Missing mass of a swollen resist film on a quartz microbalance

PROBLEM

A thin layer of a carboxylic-acid resist for 193 nm lithography lies on a quartz crystal of fundamental frequency f₀ = 10 MHz and is immersed in developer. The resonance frequency and the half bandwidth are read against those of the bare crystal in the same developer. All material parameters below are assumed values of a model system, and the results belong to that model.

The crystal is a lossless elastic plate with an assumed shear impedance Z_q = 9.0 × 10⁶ kg/(m² s). Its back face is free of stress, and its electrodes and piezoelectric coupling are left out. The developer is a Newtonian liquid that fills the half-space above the sample, with an assumed density ρ_l = 1.0 g/cm³ and an assumed viscosity η = 1.0 mPa s. The motion is a laterally uniform shear of small amplitude, with no slip at any interface.

The resist layer is homogeneous, has the shear compliance J = J′ − iJ″ at f₀, and passes through three states.

State 0, unswollen. The layer is rigid (J = 0), with an assumed thickness h₀ = 5 nm and an assumed density ρ₀ = 1.2 g/cm³.

State A, swollen gel. The layer has taken up developer and has an assumed thickness h = 10 nm. The volumes of polymer and developer add, and no polymer has left. The assumed compliances are J′ = 2 MPa⁻¹ and J″ = 4 MPa⁻¹.

State B, softened gel. Further ionisation of the acid groups is represented by a change of compliance at the thickness and density of state A. The assumed values are J′ = 4 MPa⁻¹ and J″ = 10 MPa⁻¹.

(a) Derive, to first order in thickness, the apparent mass and the bandwidth shift of a film of density ρ_f and areal mass m = ρ_f h.

(b) Find the shifts for states 0 and A. What part of the developer uptake appears in the frequency?

(c) Find the J″ at which swelling leaves the frequency unchanged. Evaluate state B, and distinguish its signal from that of a gel that dissolves.

(d) Compare the first-order results with the layer formula before expansion.

(e) Treat the shifts from (d) as readings and recover m, given the ratio J″/J′.

SOLUTION

(a) Derivation

Conventions. All fields vary as exp(iωt), so a dissipative medium has J″ > 0. The complex resonance frequency is f* = f + iΓ. A free oscillation then decays as exp(−2πΓt), and Γ is the half bandwidth. The coordinate z is normal to the plate: the crystal occupies −d < z < 0, the film 0 < z < h, and the liquid z > h. Square roots are taken with positive real part.

Shear waves. Let v be the lateral velocity and σ the shear stress in a medium of density ρ and compliance J. The strain equals Jσ, and Newton's second law holds for each slice, so

∂v/∂z = iωJσ,  ∂σ/∂z = iωρv.  (1)

The solutions are waves exp(∓ikz), with wave number and shear impedance

k = ω√(ρJ),  Z = √(ρ/J).

These obey kZ = ωρ and k/Z = ωJ. For the wave exp(−ikz), which travels upward, equation (1) gives −σ/v = Z.

The liquid. A Newtonian liquid has σ = η ∂v/∂z, which means J = 1/(iωη). The liquid carries the upward, decaying wave alone, so at its lower boundary −σ/v equals

Z_l = √(iωρ_l η) = (1 + i)√(ωρ_l η/2).  (2)

The crystal. Define the load Z_L as the value of −σ/v at z = 0. The solution of (1) with a stress-free back face is v ∝ cos[k_q(z + d)], where k_q is the wave number in the plate. Continuity of v and σ at z = 0 requires

Z_L = −iZ_q tan(k_q d).

The unloaded fundamental has k_q d = π, so under load k_q d = πf*/f₀. For |Z_L| ≪ Z_q we linearise the tangent about π and evaluate the load at ω = 2πf₀:

f* − f₀ = i f₀ Z_L/(πZ_q).  (3)

The bare crystal in the liquid has Z_L = Z_l. Let Δf and ΔΓ be the shifts from that reference, and define a complex areal mass M by Z_L − Z_l = iωM. Subtracting the two versions of (3) gives

Δf + iΔΓ = −CM,  C = 2f₀²/Z_q.  (4)

A rigid film moves as a whole and adds iωm to the load, so M = m and Δf = −Cm, which is the Sauerbrey relation. For any film we therefore define the apparent mass as m_app = −Δf/C = Re M.

The film. Let k and Z_f be the wave number and impedance of the film, and let v_h be the velocity of its upper face. The solution of (1) that has −σ/v = Z_l at z = h is

v(z) = v_h {cos[k(h − z)] + i(Z_l/Z_f) sin[k(h − z)]},

−σ(z) = v_h {Z_l cos[k(h − z)] + iZ_f sin[k(h − z)]}.

Taking the ratio at z = 0 and subtracting Z_l gives

Z_L − Z_l = iZ_f tan(kh) (1 − Z_l²/Z_f²)/[1 + i(Z_l/Z_f) tan(kh)].

Divide by iω, and use Z_f kh = ωm and k/Z_f = ωJ. The result is the layer formula

M = M₁/[kh cot(kh) + ε],  (5)

where

M₁ = m(1 − Z_l²/Z_f²),  ε = iωJZ_l h.

First order in thickness. Both M₁ and ε are proportional to h, and kh cot(kh) = 1 − (kh)²/3 + …. Hence M = M₁(1 − ε) through second order in h, and M = M₁ to first order. By (2),

Z_l²/Z_f² = iωρ_l η(J′ − iJ″)/ρ_f = (ωρ_l η/ρ_f)(J″ + iJ′).

Inserting M₁ into (4) and separating real and imaginary parts gives

m_app = m(1 − ωρ_l ηJ″/ρ_f),  (6)

ΔΓ = Cm ωρ_l ηJ′/ρ_f.  (7)

These hold for a homogeneous, linearly viscoelastic film without slip under a Newtonian liquid, when |Z_L| ≪ Z_q, |kh| ≪ 1 and |ε| ≪ 1. The missing mass is

m − m_app = ωρ_l ηhJ″.  (8)

Its unit is s⁻¹ × kg m⁻³ × Pa s × m × Pa⁻¹ = kg m⁻², as an areal mass requires.

Origin of the missing mass. To first order, the film solution gives v_h/v(0) = 1 − ε: the drag of the liquid shears the film, and the upper face no longer follows the crystal. The liquid's share of the load changes from Z_l to Z_l(1 − ε). The difference, divided by iω, is −iωρ_l ηhJ, whose real part is minus the missing mass (8). The missing mass is thus a reduction of the liquid's inertial load, which the reference measurement subtracts in full.

As a check, let the film be a slice of the liquid itself, with ρ_f = ρ_l, J′ = 0 and J″ = 1/(ωη). Equations (6) and (7) then give zero for both shifts, as they must for a sample identical to the reference.

(b) The unswollen layer and the gel

The angular frequency is ω = 2πf₀ = 6.28 × 10⁷ s⁻¹, and the mass sensitivity is

C = 2 × (10 MHz)²/(9.0 × 10⁶ kg/(m² s)) = 22.2 Hz m²/mg.

The liquid has |Z_l| = 7930 kg/(m² s), so |Z_l|/Z_q = 8.81 × 10⁻⁴. By (2) and (3), immersion lowers the frequency of the bare crystal by 1.98 kHz and raises Γ by the same amount. This is the reference for all shifts below.

Since 1 g/cm³ × 1 nm = 1 mg/m², state 0 has

m₀ = ρ₀h₀ = 6 mg/m²,  Δf = −Cm₀ = −133 Hz,  ΔΓ = 0.

Swelling adds the developer mass ρ_l(h − h₀) = 5 mg/m². The gel therefore has m = 11 mg/m² and ρ_f = m/h = 1.10 g/cm³. A rigid film of this mass would give Δf = −244 Hz.

For the viscoelastic correction we need

ωη = 6.28 × 10⁷ s⁻¹ × 1.0 mPa s = 0.0628 MPa,

ωρ_l η/ρ_f = 0.0571 MPa.

The missing fraction in state A is 0.0571 MPa × 4 MPa⁻¹ = 0.228. Equations (6), (4) and (7) give

m_app = 11 mg/m² × (1 − 0.228) = 8.49 mg/m²,

Δf = −Cm_app = −189 Hz,

ΔΓ = 244 Hz × 0.0571 MPa × 2 MPa⁻¹ = 27.9 Hz.

The missing mass is 2.51 mg/m². The apparent uptake is m_app − m₀ = 2.49 mg/m², against a true uptake of 5 mg/m². The frequency thus registers 49.7 % of the developer that entered the layer, or about half.

(c) Softening at constant mass

Let φ = h₀/h = 0.50 be the polymer volume fraction of the gel. The true uptake is m − m₀ = ρ_l h(1 − φ). Subtracting (8) gives

m_app − m₀ = ρ_l h(1 − φ − ωηJ″).  (9)

To first order, the gel and the unswollen layer have the same frequency when J″ equals

J″_c = (1 − φ)/(ωη) = 7.96 MPa⁻¹.

State A lies below this threshold, so swelling lowers its frequency. State B lies above it, with a missing fraction of 0.0571 MPa × 10 MPa⁻¹ = 0.571, and has

m_app = 4.72 mg/m²,  Δf = −105 Hz,  ΔΓ = 55.9 Hz.

The softened gel appears lighter than the unswollen layer, although it contains all the polymer and the absorbed developer as well. Between states A and B the frequency rises by 83.8 Hz with no loss of mass.

Dissolution of gel A at fixed density and compliance would produce the same rise if the thickness fell from 10 nm to 5.56 nm. The bandwidth separates the two processes. At fixed ρ_f and J, both (6) and (7) are proportional to h, so this thinning would lower ΔΓ from 27.9 Hz to 15.5 Hz. The softening raises it to 55.9 Hz instead. Equivalently, the ratio

ΔΓ/(−Δf) = ωρ_l ηJ′/(ρ_f − ωρ_l ηJ″)

is independent of thickness. It stays at 0.148 during thinning of gel A, and it rises to 0.533 in state B.

(d) Comparison with the layer formula

The expansion parameters are |kh| = 0.0441 and |ε| = 0.0223 in state A, and |kh| = 0.0684 and |ε| = 0.0536 in state B. Equations (5) and (4) give the following shifts, with the first-order values in brackets.

State A: Δf = -186.6 Hz (-188.6 Hz), ΔΓ = 31.8 Hz (27.9 Hz).

State B: Δf = -99.7 Hz (-104.8 Hz), ΔΓ = 59.7 Hz (55.9 Hz).

Equation (6) exceeds the apparent mass from the layer formula by 1.0 % in state A and by 5.1 % in state B. State A remains heavier in appearance than state 0, and state B remains lighter.

The apparent mass falls almost linearly with J″, from about the true value m = 11 mg/m² to below the m₀ = 6 mg/m² of the unswollen layer, although the gel is held at h = 10 nm and ρ_f = 1.10 g/cm³. In the plot, the first-order line (6) does not depend on J′ and crosses m₀ at J″_c = 7.96 MPa⁻¹. The layer formula (5), drawn for J′ = 2 MPa⁻¹ and J′ = 4 MPa⁻¹ with states A and B marked, stays close to this line and crosses m₀ at a slightly smaller J″.

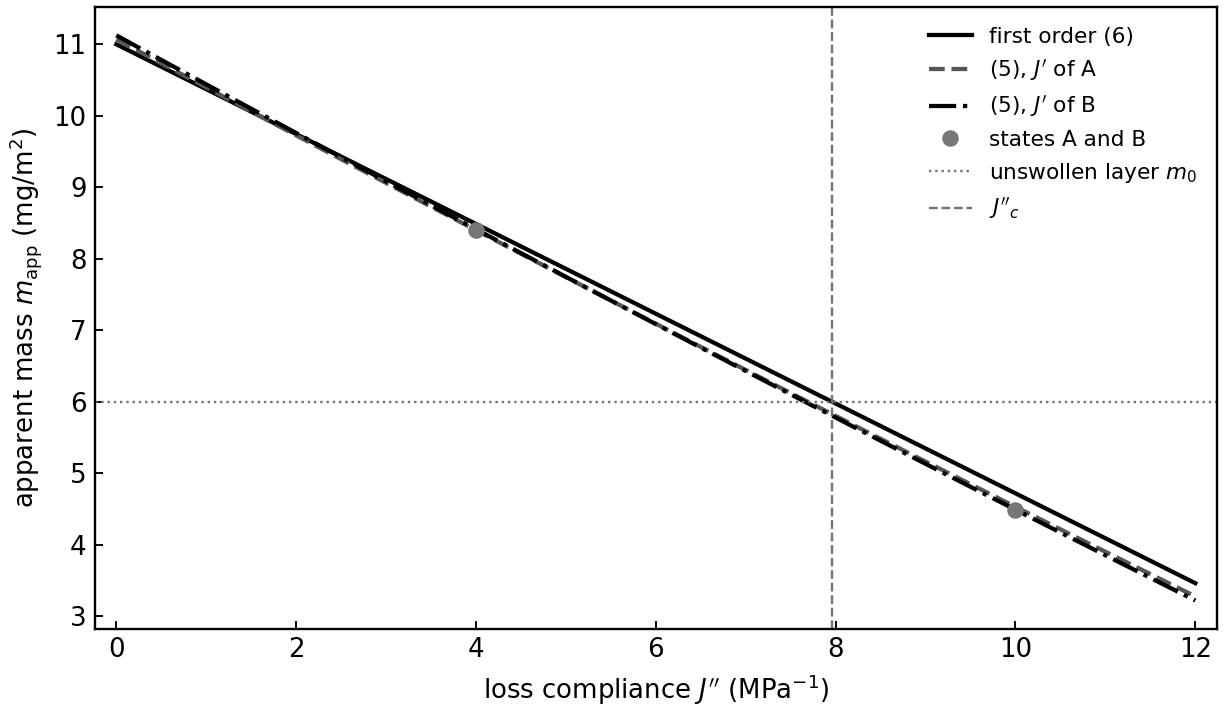

The second-order term −εM₁ adds C Re(εM₁) to Δf and C Im(εM₁) to ΔΓ. In state A these additions are 1.9 Hz and 3.8 Hz, and they account for nearly all of the differences listed. The bandwidth has the larger relative correction, because the imaginary part of ε transfers a part of the large real component of M₁ into its smaller imaginary component.

Both expansion parameters grow in proportion to h. For a gel with the density and compliance of state A but a thickness of 100 nm, |ε| reaches 0.223. Equation (5) then gives m_app/m = 0.667, whereas (6) gives 0.772 at any thickness.

(e) Recovering the mass

By (6) and (7), the two readings depend on three unknowns, m, hJ′ and hJ″, so one further datum is needed. Let r = J″/J′ be known. Equation (7) reads ΔΓ/C = ωρ_l ηhJ′, so the missing mass (8) equals rΔΓ/C. To first order,

m = (−Δf + rΔΓ)/C.  (10)

This form needs neither the density of the gel nor its thickness. With the shifts from the layer formula as readings, state A has r = 2.0 and gives

m = (186.6 Hz + 2.0 × 31.8 Hz)/(22.2 Hz m²/mg) = 11.3 mg/m².

State B has r = 2.5 and gives

m = (99.7 Hz + 2.5 × 59.7 Hz)/(22.2 Hz m²/mg) = 11.2 mg/m².

These values differ from the true areal mass of the model gel, 11 mg/m², by 2.3 % and 1.8 %, respectively. The Sauerbrey relation applied to the same frequency readings gives 8.40 mg/m² for state A and 4.49 mg/m² for state B, which fall short by 24 % and 59 %.